# How a radiating cathode filament responds to a change

A thin tungsten wire serves as an electron-gun cathode at 2600 K. One condition changes. What current now holds the temperature, and where does the temperature go if the supply is left alone?

## The model

The wire is round, with radius $r$, resistivity $\rho$ and one temperature $T$ throughout. It is long, so conduction to the supports is left out, and so is thermal expansion. Its surface is grey: one number $\varepsilon$ is both its hemispherical emissivity and its absorptivity. It sits in vacuum inside black walls, which are cold and radiate nothing back until change 5. Until change 6 the beam is off: a retarding field returns the emitted electrons, so they remove no heat.

In the steady state, Joule heating by the current $I$ equals the radiation per unit length,

$$\frac{I^2\rho}{\pi r^2}=2\pi r\,\varepsilon\sigma T^4,$$

where $\sigma$ is the Stefan–Boltzmann constant. The current and the axial field $E=I\rho/\pi r^2$ are therefore

$$I=\pi r^{3/2}T^2\sqrt{\frac{2\varepsilon\sigma}{\rho}},\qquad E=T^2\sqrt{\frac{2\varepsilon\sigma\rho}{r}},\tag{1}$$

with $\rho$ and $\varepsilon$ taken at $T$. Holding the voltage across a fixed length of this wire means holding $E$.

The reference state has $T_0$ = 2600 K and $r_0$ = 0.05 mm. We describe departures from it by

$$\theta=T/T_0,\qquad x=r/r_0,\qquad \rho=f_\rho\,\rho_0\,\theta^a,\qquad \varepsilon=f_\varepsilon\,\varepsilon_0\,\theta^b,$$

where the factors $f_\rho$ and $f_\varepsilon$ start at 1. We assume $\rho_0$ = 8 × 10⁻⁷ Ω m, $\varepsilon_0$ = 0.3, $a$ = 1.2 and $b$ = 0.8, so all results belong to this model wire and are not data on tungsten. Equation (1) gives $I_0$ = 1.55 A and $E_0$ = 1.58 V/cm, a power of 2.44 W per centimetre.

The saturation emission density follows the Richardson–Dushman law, $J=AT^2e^{-\phi/k_BT}$. We assume the free-electron constant $A=4\pi m_e e k_B^2/h^3$ and no lowering of the barrier by the field. For $\phi$ we take the compiled work function of polycrystalline tungsten, 4.55 eV (Tran 2019), and assume it independent of temperature. Then $J_0$ = 1.23 A/cm² and

$$\frac{J}{J_0}=\theta^2\exp\left[w\left(1-\frac1\theta\right)\right],\tag{2}$$

with $w=\phi/k_BT_0$ = 20.3.

## A rule for sign and size

Let $Q$ be the ratio of heating to radiation. Written with the current or with the field, it is

$$Q=\left(\frac{I}{I_0}\right)^2\frac{f_\rho}{x^3f_\varepsilon}\,\theta^{-2n}=\left(\frac{E}{E_0}\right)^2\frac{x}{f_\rho f_\varepsilon}\,\theta^{-2m},\tag{3}$$

where $n=2+(b-a)/2$ = 1.8 and $m=2+(a+b)/2$ = 3.0. Both are positive, so $Q$ falls as the wire warms, and the balance $Q=1$ is stable against a uniform temperature disturbance.

To predict a response, find the fractional change $q$ of $Q$ at the old temperature. If $q>0$ the wire warms. To first order, $\Delta T=T_0\,q/2n$ at fixed current and $\Delta T=T_0\,q/2m$ at fixed field, each with its own $q$. Holding the temperature takes $\Delta I/I_0=-q/2$, with the $q$ for fixed current. Each change below starts from the reference state.

## 1. Run 100 K hotter

**Reasoning.** Radiation grows as $T^{4+b}$, whereas heating at fixed current grows as $T^a$, more slowly. The current must rise, by about $n\,\Delta T/T_0$ = 6.9%.

**Calculation.** Equation (3) gives $I/I_0=\theta^n$, a rise of 7.03%. Freezing $\rho$ and $\varepsilon$ at their reference values would give $\theta^2$, or 7.84%, which is too much because $a>b$. By (2), $J$ grows by a factor of 2.29. For small changes, $d\ln J/d\ln I=(2+w)/n$, so each 1% of current brings about 12% of emission.

## 2. Thin the wire uniformly by 5.0%

**Reasoning.** Put $\delta=1-x$. A thinner wire has more resistance and less surface. At fixed current both warm it: $q=2\delta+\delta=3\delta$. We expect to need 7.5% less current, or else to gain 108 K. At fixed field the heating goes as the cross-section and falls faster than the surface does, so $q=-2\delta+\delta=-\delta$. The wire should then cool by about 22 K.

**Calculation.** Holding $T$ takes $I/I_0=x^{3/2}$, a cut of 7.41%. At fixed current $\theta=x^{-3/2n}$, a rise of 114 K. At fixed field $\theta=x^{1/2m}$, a drop of 22 K. Here and below, an exponent such as $3/2n$ means $3/(2n)$.

Thinning the wire with the supply left alone moves the temperature in opposite directions for the two supplies, as the plot of $\Delta T$ against $x$ shows for $T_0$ = 2600 K, $n$ = 1.8 and $m$ = 3.0. For slight thinning the rise at fixed current is $3m/n$ = 5.0 times the drop at fixed field. The first-order estimates lie close to the exact curves at the marked $x$ = 0.95, but underestimate both changes increasingly as the wire gets thinner.

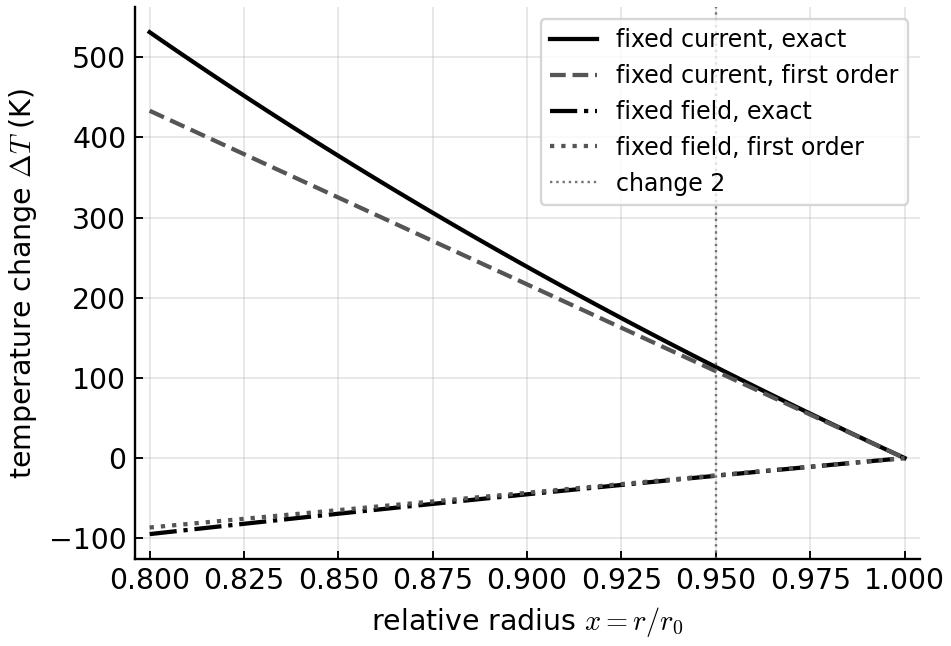

The radius cancels from one combination of the two expressions in (1):

$$IE^3=4\pi\varepsilon^2\sigma^2\rho\,T^8 .$$

A supply that holds $IE^3$ constant therefore holds the temperature as the wire thins uniformly.

## 3. Raise the emissivity by 10%

**Reasoning.** The loss grows while the heating stays the same, so $q\approx-(f_\varepsilon-1)$ for either supply. We expect to need 5.0% more current. Otherwise the wire should cool by about 72 K at fixed current, or 43 K at fixed field. The second drop is smaller because a cooling wire loses resistance and draws more power from a fixed field.

**Calculation.** Holding $T$ takes $I/I_0=f_\varepsilon^{1/2}$, a rise of 4.88%. At fixed current $\theta=f_\varepsilon^{-1/2n}$, a drop of 68 K. At fixed field $\theta=f_\varepsilon^{-1/2m}$, a drop of 41 K.

## 4. Raise the resistivity by 10%

**Reasoning.** Heating is proportional to $\rho$ at fixed current and to $1/\rho$ at fixed field, so $q\approx\pm(f_\rho-1)$. The estimates have the same sizes as in change 3, but now the required current falls, and the wire warms at fixed current and cools at fixed field.

**Calculation.** Holding $T$ takes $I/I_0=f_\rho^{-1/2}$, a cut of 4.65%. At fixed current $\theta=f_\rho^{1/2n}$, a rise of 70 K. At fixed field $\theta=f_\rho^{-1/2m}$, a drop of 41 K.

## 5. Warm the walls to 1300 K

**Reasoning.** Walls at $T_w$ return the fraction $u=(T_w/T_0)^4$ = 0.0625 of the radiated power, so $q\approx u$. We expect to need 3.1% less current, or else to gain about 45 K at fixed current and 27 K at fixed field.

**Calculation.** The net loss per length becomes $2\pi r\varepsilon\sigma(T^4-T_w^4)$. Holding $T$ takes $I/I_0=\sqrt{1-u}$, a cut of 3.18%. With the supply left alone the balance reads

$$\theta^b(\theta^4-u)=\theta^{\pm a},$$

with the upper sign for fixed current and the lower for fixed field. The roots give rises of 44 K and 27 K, respectively.

## 6. Switch the beam on

**Reasoning.** Now all emitted electrons are collected; we still treat the heating current as uniform along the wire. Each electron is replaced at the Fermi level and leaves with a mean kinetic energy of $2k_BT$, so it removes $\phi+2k_BT$. At $T_0$ the ratio of this loss to the radiation is

$$\chi=\frac{J_0\,(\phi+2k_BT_0)}{e\,\varepsilon_0\sigma T_0^4},$$

which equals 0.0791. We expect to need $\chi/2$ = 4.0% more current.

If the supply is left alone the wire cools, and the new loss weakens with the logarithmic slope $p=2+w+2/(w+2)$ = 22.4. Linearising the balance in temperature adds $\chi p$ to the restoring term. The drop should be about $T_0\chi/(2n+\chi p)$ = 38 K at fixed current and $T_0\chi/(2m+\chi p)$ = 26 K at fixed field.

**Calculation.** Holding $T$ takes $I/I_0=\sqrt{1+\chi}$, a rise of 3.88%. Otherwise, with $J/J_0$ from (2) and the signs as in change 5,

$$\theta^{4+b}+\chi\,\frac{J}{J_0}\,\frac{w+2\theta}{w+2}=\theta^{\pm a}.$$

The roots give drops of 41 K at fixed current and 27 K at fixed field.

## What the changes do to the emission

Inserting each new temperature in (2) gives the table. For changes 2 to 5 the beam is off, so $J$ is the saturation density available at that temperature.

| Change | $J/J_0$ at fixed current | $J/J_0$ at fixed field |
|---|---|---|
| 2. Thinner wire | 2.55 | 0.826 |
| 3. Higher emissivity | 0.550 | 0.700 |
| 4. Higher resistivity | 1.79 | 0.700 |
| 5. Warm walls | 1.45 | 1.26 |
| 6. Beam on | 0.697 | 0.789 |

In each of these five cases the temperature moves less at fixed field than at fixed current. The two supplies give opposite signs for changes 2 and 4, which alter the resistance at a given temperature, and the same sign for changes 3, 5 and 6, which alter the heat loss and leave that resistance unchanged.